\section*{Formation energy, vertical level and phonon number of a polaron}

\subsection*{1. Premises and conventions}

I place one excess electron in the conduction bands of a crystal with periodic boundary conditions over $N$ unit cells. The lattice is harmonic, the coupling is linear in the displacements, and the bands are those of the undistorted crystal. My Hamiltonian is
\begin{equation}
\begin{split}
H={}&\sum_{n\mathbf k}\varepsilon_{n\mathbf k}c^\dagger_{n\mathbf k}c_{n\mathbf k}
+\sum_{\mathbf q\nu}\hbar\omega_{\mathbf q\nu}a^\dagger_{\mathbf q\nu}a_{\mathbf q\nu}\\
&+\frac1{\sqrt N}\sum_{mn\nu\mathbf k\mathbf q}g_{mn\nu}(\mathbf k,\mathbf q)\,
c^\dagger_{m\mathbf k+\mathbf q}c_{n\mathbf k}\,(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}).
\end{split}
\label{H}
\end{equation}
The constant zero-point energy is dropped. Wavevectors are understood modulo a reciprocal lattice vector. I leave out the rigid translations, which have zero frequency, so every $\omega_{\mathbf q\nu}$ in the sums is positive. The force constants are real, hence $\omega_{-\mathbf q\nu}=\omega_{\mathbf q\nu}$, and I choose the mode phases so that the polarisation vectors at $\mathbf q$ and $-\mathbf q$ are complex conjugates.

The coupling term must be Hermitian. Taking its adjoint and relabelling $\mathbf k+\mathbf q\to\mathbf k$, $\mathbf q\to-\mathbf q$ gives the condition
\begin{equation}
g^*_{mn\nu}(\mathbf k,\mathbf q)=g_{nm\nu}(\mathbf k+\mathbf q,-\mathbf q).
\label{herm}
\end{equation}

My last premise is the form of the state: a product of an electron state and a lattice state,
\begin{equation}
|\Psi\rangle=\frac1{\sqrt N}\sum_{n\mathbf k}A_{n\mathbf k}c^\dagger_{n\mathbf k}|0\rangle\otimes|\{z_{\mathbf q\nu}\}\rangle,
\qquad \frac1N\sum_{n\mathbf k}|A_{n\mathbf k}|^2=1 .
\label{state}
\end{equation}
The lattice factor is a normalised coherent state, defined by $a_{\mathbf q\nu}|\{z\}\rangle=z_{\mathbf q\nu}|\{z\}\rangle$. It describes a lattice displaced from its undistorted equilibrium.

All energies of the electron are measured on the same scale as $\varepsilon_{n\mathbf k}$, and $\varepsilon_{\rm CBM}$ is the lowest of these band energies. The formation energy is
\begin{equation}
E_f=\langle\Psi|H|\Psi\rangle-\varepsilon_{\rm CBM}.
\label{Efdef}
\end{equation}
Its reference is an electron at the band edge and an undistorted lattice. A negative $E_f$ therefore means that the polaron lies below this reference.

\subsection*{2. The energy as a functional}

The electron part of the expectation value is a weighted average of band energies. For the lattice part, the coherent state gives $\langle a^\dagger_{\mathbf q\nu}a_{\mathbf q\nu}\rangle=|z_{\mathbf q\nu}|^2$. For the coupling I collect the electron factors in
\begin{equation}
G_{\mathbf q\nu}=\frac1N\sum_{mn\mathbf k}A^*_{m\mathbf k+\mathbf q}\,g_{mn\nu}(\mathbf k,\mathbf q)\,A_{n\mathbf k}.
\label{G}
\end{equation}
The expectation value is then
\begin{equation}
\begin{split}
\langle H\rangle={}&\frac1N\sum_{n\mathbf k}|A_{n\mathbf k}|^2\varepsilon_{n\mathbf k}
+\sum_{\mathbf q\nu}\hbar\omega_{\mathbf q\nu}|z_{\mathbf q\nu}|^2\\
&+\frac1{\sqrt N}\sum_{\mathbf q\nu}G_{\mathbf q\nu}(z_{\mathbf q\nu}+z^*_{-\mathbf q\nu}).
\end{split}
\label{E1}
\end{equation}

I need one symmetry of $G$. In $G_{-\mathbf q\nu}$ I shift the summation variable, $\mathbf k\to\mathbf k+\mathbf q$, and use \eqref{herm}:
\begin{equation}
G_{-\mathbf q\nu}=\frac1N\sum_{mn\mathbf k}A^*_{m\mathbf k}\,g^*_{nm\nu}(\mathbf k,\mathbf q)\,A_{n\mathbf k+\mathbf q}
=G^*_{\mathbf q\nu}.
\label{Gsym}
\end{equation}
Relabelling $\mathbf q\to-\mathbf q$ in the term with $z^*_{-\mathbf q\nu}$ turns the coupling energy into $N^{-1/2}\sum(G_{\mathbf q\nu}z_{\mathbf q\nu}+G^*_{\mathbf q\nu}z^*_{\mathbf q\nu})$, which is real.

\subsection*{3. The lattice follows the electron}

With the electron state held fixed, each mode appears separately in the energy. I complete the square:
\begin{equation}
\begin{split}
&\hbar\omega_{\mathbf q\nu}|z_{\mathbf q\nu}|^2+\frac{G_{\mathbf q\nu}z_{\mathbf q\nu}+G^*_{\mathbf q\nu}z^*_{\mathbf q\nu}}{\sqrt N}\\
&\quad=\hbar\omega_{\mathbf q\nu}\left|z_{\mathbf q\nu}+\frac{G^*_{\mathbf q\nu}}{\sqrt N\hbar\omega_{\mathbf q\nu}}\right|^2
-\frac{|G_{\mathbf q\nu}|^2}{N\hbar\omega_{\mathbf q\nu}} .
\end{split}
\label{square}
\end{equation}
The first term on the right is nonnegative, so the minimum is where it vanishes. This suggests the dimensionless amplitude
\begin{equation}
B_{\mathbf q\nu}=\frac{G_{\mathbf q\nu}}{\hbar\omega_{\mathbf q\nu}}
=\frac1N\sum_{mn\mathbf k}A^*_{m\mathbf k+\mathbf q}\frac{g_{mn\nu}(\mathbf k,\mathbf q)}{\hbar\omega_{\mathbf q\nu}}A_{n\mathbf k},
\qquad z_{\mathbf q\nu}=-\frac{B^*_{\mathbf q\nu}}{\sqrt N}.
\label{B}
\end{equation}
From \eqref{Gsym} and $\omega_{-\mathbf q\nu}=\omega_{\mathbf q\nu}$ I get $B_{-\mathbf q\nu}=B^*_{\mathbf q\nu}$. The mean displacement amplitude of a mode is thus $z_{\mathbf q\nu}+z^*_{-\mathbf q\nu}=-2B^*_{\mathbf q\nu}/\sqrt N$.

The energy stored in the distorted lattice follows by inserting $z_{\mathbf q\nu}$:
\begin{equation}
E_{\rm lat}=\sum_{\mathbf q\nu}\hbar\omega_{\mathbf q\nu}|z_{\mathbf q\nu}|^2
=\frac1N\sum_{\mathbf q\nu}|B_{\mathbf q\nu}|^2\hbar\omega_{\mathbf q\nu}.
\label{Elat}
\end{equation}
In the coupling energy I insert $G_{\mathbf q\nu}=\hbar\omega_{\mathbf q\nu}B_{\mathbf q\nu}$ as well. Each of the two conjugate terms contributes $-|B_{\mathbf q\nu}|^2\hbar\omega_{\mathbf q\nu}/N$, so
\begin{equation}
E_{\rm ep}=-\frac2N\sum_{\mathbf q\nu}|B_{\mathbf q\nu}|^2\hbar\omega_{\mathbf q\nu}=-2E_{\rm lat}.
\label{Eep}
\end{equation}
Half of the energy gained from the coupling is spent on distorting the lattice. With the band term
\begin{equation}
T=\frac1N\sum_{n\mathbf k}|A_{n\mathbf k}|^2(\varepsilon_{n\mathbf k}-\varepsilon_{\rm CBM})\ge0,
\label{T}
\end{equation}
the sum of the three contributions is the first form of the formation energy:
\begin{equation}
E_f=T+E_{\rm lat}+E_{\rm ep}=T-E_{\rm lat}.
\label{Ef1}
\end{equation}
So far $A$ is any normalised set of amplitudes. What I have used is that the lattice is relaxed around it.

\subsection*{4. The electron equation}

Now I make the energy stationary with respect to $A^*_{n\mathbf k}$ at fixed lattice amplitudes. The coupling energy at fixed $B$ is
\begin{equation}
-\frac1N\sum_{\mathbf q\nu}\left(G_{\mathbf q\nu}B^*_{\mathbf q\nu}+G^*_{\mathbf q\nu}B_{\mathbf q\nu}\right)
=-\frac2N\sum_{\mathbf q\nu}B_{\mathbf q\nu}G^*_{\mathbf q\nu}.
\label{fixedB}
\end{equation}
The two sums on the left are equal, because $\mathbf q\to-\mathbf q$ conjugates both $G$ and $B$. Written out with \eqref{G}, the right side is
\begin{equation}
-\frac2{N^2}\sum_{mn\nu\mathbf k\mathbf q}A^*_{n\mathbf k}\,B_{\mathbf q\nu}\,g^*_{mn\nu}(\mathbf k,\mathbf q)\,A_{m\mathbf k+\mathbf q}.
\label{linear}
\end{equation}
I enforce the normalisation by subtracting $\varepsilon\,(N^{-1}\sum|A_{n\mathbf k}|^2-1)$, where $\varepsilon$ is a real Lagrange multiplier. Differentiating with respect to $A^*_{n\mathbf k}$, with $A_{n\mathbf k}$ treated as independent, and multiplying by $N$ gives
\begin{equation}
\varepsilon_{n\mathbf k}A_{n\mathbf k}
-\frac2N\sum_{m\nu\mathbf q}B_{\mathbf q\nu}\,g^*_{mn\nu}(\mathbf k,\mathbf q)\,A_{m\mathbf k+\mathbf q}
=\varepsilon A_{n\mathbf k}.
\label{eig}
\end{equation}
This is a Schr\"odinger equation in the Bloch basis. Its potential is the one produced by the distorted lattice, and the lattice distortion depends on $A$ through \eqref{B}. A solution is a pair $(A,B)$ that satisfies both equations. The multiplier $\varepsilon$ is the energy level of the electron in the frozen distortion.

\subsection*{5. Second form of the formation energy}

I multiply \eqref{eig} by $A^*_{n\mathbf k}/N$ and sum over $n$ and $\mathbf k$. The right side becomes $\varepsilon$ by normalisation. The potential term becomes \eqref{linear}, which equals $-(2/N)\sum B_{\mathbf q\nu}G^*_{\mathbf q\nu}$. At the solution $G^*_{\mathbf q\nu}=\hbar\omega_{\mathbf q\nu}B^*_{\mathbf q\nu}$, so this term is $-2E_{\rm lat}$. Subtracting $\varepsilon_{\rm CBM}$ from both sides leaves
\begin{equation}
T-2E_{\rm lat}=\varepsilon-\varepsilon_{\rm CBM}.
\label{proj}
\end{equation}
I eliminate $T$ between \eqref{Ef1} and \eqref{proj}:
\begin{equation}
\boxed{\,E_f=T-E_{\rm lat}=\varepsilon-\varepsilon_{\rm CBM}+E_{\rm lat}\,}
\label{main}
\end{equation}
The eigenvalue counts the full coupling energy $-2E_{\rm lat}$ but does not contain the lattice energy. Adding $E_{\rm lat}$ restores the total.

\subsection*{6. Thermodynamic and vertical levels}

A charge level is the energy of the crystal with the electron minus the energy of the crystal without it. The two levels differ in the lattice configuration of the crystal without the electron.

For the thermodynamic level the lattice is relaxed after removal. On the present scale the empty relaxed crystal has zero energy, and
\begin{equation}
\varepsilon_{\rm th}=\varepsilon_{\rm CBM}+E_f .
\label{th}
\end{equation}
For the vertical level the lattice keeps the distortion of the polaron. The empty crystal then has mean energy $E_{\rm lat}$, and with \eqref{main}
\begin{equation}
\varepsilon_{\rm v}=\varepsilon_{\rm CBM}+E_f-E_{\rm lat}=\varepsilon .
\label{vert}
\end{equation}
The eigenvalue of \eqref{eig} is therefore the vertical level, and it lies $E_{\rm lat}$ below the thermodynamic level. Moving the electron into a reservoir at $\varepsilon_{\rm CBM}$ costs $-E_f$ if the lattice relaxes and $-E_f+E_{\rm lat}$ if it stays frozen.

\subsection*{7. Phonon number}

The mean number of phonons in the polaron, counted in the modes of the undistorted crystal, is
\begin{equation}
S=\sum_{\mathbf q\nu}\langle a^\dagger_{\mathbf q\nu}a_{\mathbf q\nu}\rangle
=\sum_{\mathbf q\nu}|z_{\mathbf q\nu}|^2
=\frac1N\sum_{\mathbf q\nu}|B_{\mathbf q\nu}|^2 .
\label{S}
\end{equation}
To see that $S$ is also the Huang--Rhys factor, I remove the electron suddenly, so that the coherent state is left behind. The expansion of a coherent state in number states gives, for each mode, the probability $e^{-|z|^2}|z|^{2l}/l!$ of finding $l$ phonons. The modes are independent. Summing the product of these probabilities over all distributions with total number $l$, by the multinomial theorem, gives
\begin{equation}
P_l=e^{-S}\frac{S^l}{l!}.
\label{Poisson}
\end{equation}
This is the Poisson law whose parameter defines the Huang--Rhys factor. The probability of leaving no phonon behind is $e^{-S}$. If all modes that couple share one frequency $\omega$, then \eqref{Elat} and \eqref{S} give $E_{\rm lat}=S\hbar\omega$.

\subsection*{8. A check on two sites}

To check the factors of $N$ and 2, I take $N=2$, one band with $\varepsilon_0=-t$ and $\varepsilon_\pi=t$, one mode per cell of energy $\hbar\omega$, and a real constant coupling $\gamma$. Here $t>0$, and the subscripts are the wavevectors in units of the inverse cell length. I set $A_0=\sqrt2\cos\theta$, $A_\pi=\sqrt2\sin\theta$ and $\lambda=\gamma^2/\hbar\omega$. Equation \eqref{B} gives
\begin{equation}
B_0=\frac{\gamma}{\hbar\omega},\qquad B_\pi=\frac{\gamma}{\hbar\omega}\sin2\theta ,
\end{equation}
and \eqref{Ef1} becomes
\begin{equation}
E_f(\theta)=2t\sin^2\theta-\frac\lambda2\left(1+\sin^22\theta\right).
\label{dimer}
\end{equation}
The derivative is $2\sin2\theta\,(t-\lambda\cos2\theta)$. For $\lambda>t$ the minimum is at $\cos2\theta=t/\lambda$, with
\begin{equation}
E_{\rm lat}=\lambda-\frac{t^2}{2\lambda},\qquad E_f=t-\lambda-\frac{t^2}{2\lambda}.
\end{equation}
Independently, \eqref{eig} is the matrix equation
\begin{equation}
\begin{pmatrix}-t-\lambda&-\lambda\sin2\theta\\-\lambda\sin2\theta&t-\lambda\end{pmatrix}
\begin{pmatrix}A_0\\A_\pi\end{pmatrix}=\varepsilon\begin{pmatrix}A_0\\A_\pi\end{pmatrix}.
\end{equation}
With $t=\lambda\cos2\theta$ the vector $(\cos\theta,\sin\theta)$ is an eigenvector with $\varepsilon=-2\lambda$. Since $\varepsilon_{\rm CBM}=-t$, I find $\varepsilon-\varepsilon_{\rm CBM}+E_{\rm lat}=t-\lambda-t^2/(2\lambda)$, which agrees with $E_f$.

\subsection*{9. Illustration: a large electron polaron in a model of CsPbBr$_3$}

I describe the excess electron by one isotropic parabolic band of mass $m$ and one dispersionless longitudinal optical mode. The model parameters are assumed: $m=0.15\,m_e$, $\hbar\omega=20$ meV, high-frequency and static relative permittivities $\epsilon_\infty=4.5$ and $\epsilon_s=20$, and a cubic cell of edge $c=0.6$ nm. The numbers below belong to this model.

The coupling is of Fr\"ohlich form. With cell volume $\Omega$ and mode phases that make $g$ real,
\begin{equation}
g_{\mathbf q}^2=\frac{e^2\hbar\omega}{2\epsilon_0\kappa\,\Omega\,q^2},\qquad
\frac1\kappa=\frac1{\epsilon_\infty}-\frac1{\epsilon_s},
\label{Fr}
\end{equation}
and the term $\mathbf q=0$ is left out. I let $N\to\infty$, so that $N^{-1}\sum_{\mathbf q}\to\Omega\int d^3q/(2\pi)^3$, and extend the integrals over all wavevectors.

For the electron I use a Gaussian envelope $\psi\propto e^{-r^2/2a^2}$, that is,
\begin{equation}
A_{\mathbf k}=\Omega^{-1/2}(4\pi a^2)^{3/4}e^{-k^2a^2/2}.
\end{equation}
Its mean square wavevector is $3/(2a^2)$, and its density has the Fourier transform $e^{-q^2a^2/4}$. Hence $B_{\mathbf q}=g_{\mathbf q}e^{-q^2a^2/4}/\hbar\omega$, and
\begin{equation}
T=\frac{3\hbar^2}{4ma^2},\qquad
E_{\rm lat}=\frac{e^2}{4\pi^2\epsilon_0\kappa}\int_0^\infty e^{-q^2a^2/2}\,dq=\frac Ca,
\end{equation}
with $C=e^2/(4\pi\epsilon_0\kappa\sqrt{2\pi})$. Setting the derivative of $T-E_{\rm lat}$ with respect to $a$ to zero gives
\begin{equation}
a=\frac{3\hbar^2}{2mC},\qquad E_{\rm lat}=2T,\qquad E_f=-T=-\frac{mC^2}{3\hbar^2}.
\label{gauss}
\end{equation}

The Gaussian minimises the energy within a one-parameter family and need not solve \eqref{eig} pointwise. I therefore take $\varepsilon$ here as the expectation value of the operator on the left of \eqref{eig}. The projection in section 5 uses this expectation value and the relaxed $B$, so \eqref{main} carries over. In real space the potential is that of the electron's own Gaussian charge, $-e^2\,{\rm erf}(r/a)/(4\pi\epsilon_0\kappa r)$, and its average over the Gaussian density is $-2C/a=-2E_{\rm lat}$, as required.

The width comes out as $a=7.70$ nm, which exceeds the cell edge. The part of the $E_{\rm lat}$ integral outside the sphere inscribed in the Brillouin zone is a fraction ${\rm erfc}(\pi a/\sqrt2c)$, below $10^{-6}$. The energies, each rounded separately, are:
\begin{itemize}
\item band term: $T=6.42$ meV;
\item lattice energy: $E_{\rm lat}=12.85$ meV;
\item coupling energy: $E_{\rm ep}=-25.69$ meV;
\item formation energy: $E_f=-6.42$ meV;
\item vertical level: $\varepsilon-\varepsilon_{\rm CBM}=-19.27$ meV.
\end{itemize}
The thermodynamic level is thus $6.42$ meV below the band edge, and the vertical level lies a further $12.85$ meV down. Because the product state is a trial state for $H$, the lowest energy of the model, measured from $\varepsilon_{\rm CBM}$, is at most this $E_f$.

The vertical level lies below the formation energy at every Gaussian width $a$ plotted, and the gap between them, $E_{\rm lat}=C/a$, narrows as the electron spreads. Both are drawn relative to the band edge with the lattice relaxed at each width, for fixed $m=0.15\,m_e$, $\epsilon_\infty=4.5$ and $\epsilon_s=20$. The formation energy has its minimum at the marked width $a=7.70$ nm, whereas the vertical level is lowest for a narrower Gaussian.

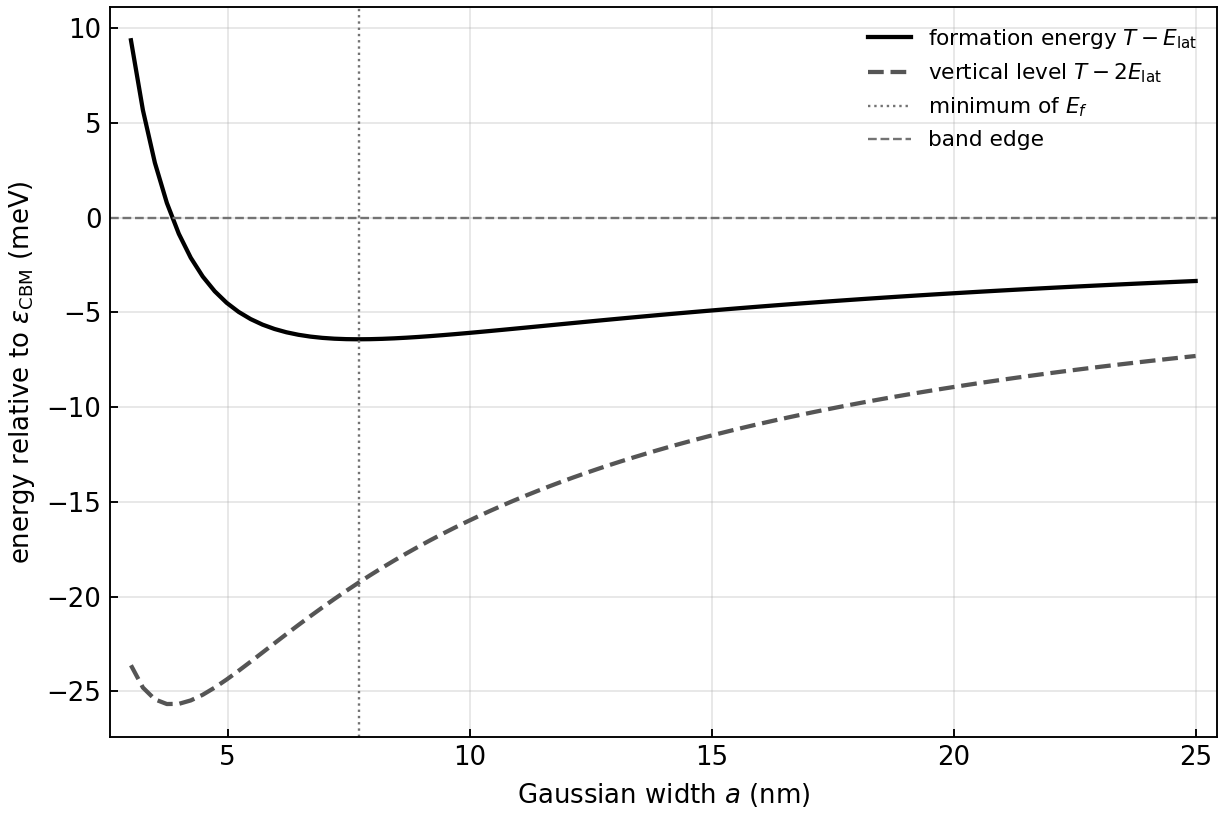

With a single phonon energy, the phonon number is
\begin{equation}
S=\frac{E_{\rm lat}}{\hbar\omega}=0.642.
\end{equation}
Sudden removal of the electron leaves the lattice without a phonon with probability $e^{-S}=0.526$.